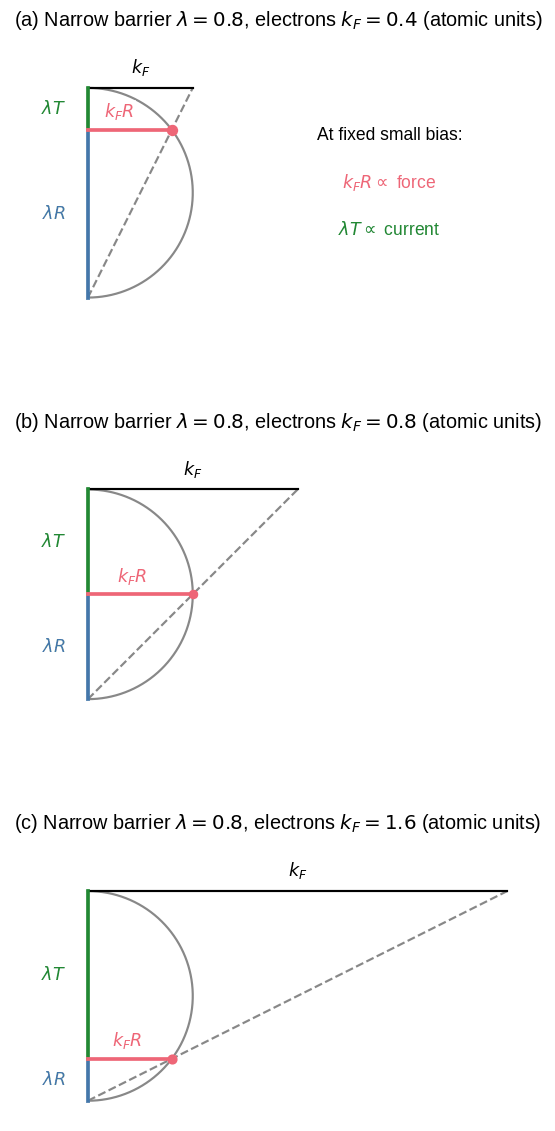

Suppose a single-channel wire must carry as much current as possible at a fixed small bias, while the force of the reflected electrons on a narrow barrier $U=\lambda\delta(x)$ stays below a set limit. The barrier is given; the Fermi wave number $k_F$ of the leads is yours to choose.

Let $R$ and $T=1-R$ be the reflection and transmission probabilities at the Fermi energy. For non-interacting electrons in flat leads at zero temperature, the current is proportional to $T$. The force is proportional to $k_FR$, since each reflection transfers momentum $2k_F$ (atomic units). With $R=\lambda^2/(k_F^2+\lambda^2)$, the salmon point always lies on a semicircle of diameter $\lambda$.

Let the limit be the force in panel (a). Another panel has a salmon bar of the same length; the ratio of the two green segments is what you gain in current by choosing it. Mirroring the point about the horizontal radius exchanges $R$ and $T$. Because $k_F/\lambda=\sqrt{T/R}$, the two wave numbers that give equal force obey

$$k_F^{(1)}k_F^{(2)}=\lambda^2 .$$

Between them the bar is longer and the limit is broken. The design therefore belongs on the lower half of the arc, at or beyond the larger wave number.

Now tighten the limit to $k_FR=0.24$. The point then sits a vertical distance $\sqrt{0.40^2-0.24^2}=0.32$ from the centre of the circle. On the lower half this leaves $\lambda R=0.40-0.32=0.08$, so $R=0.10$ and

$$k_F=\frac{0.24}{0.10}=2.4 .$$

The transmission is now 0.90, a larger share of the diameter than the green segment takes in any panel. On this branch, a stricter force limit is met with more current, and the price is a higher Fermi energy.

This choice controls the force in a fixed potential. In a metal, the field induced by the rearranged electrons can change the force substantially, so a final design needs the self-consistent density and potential.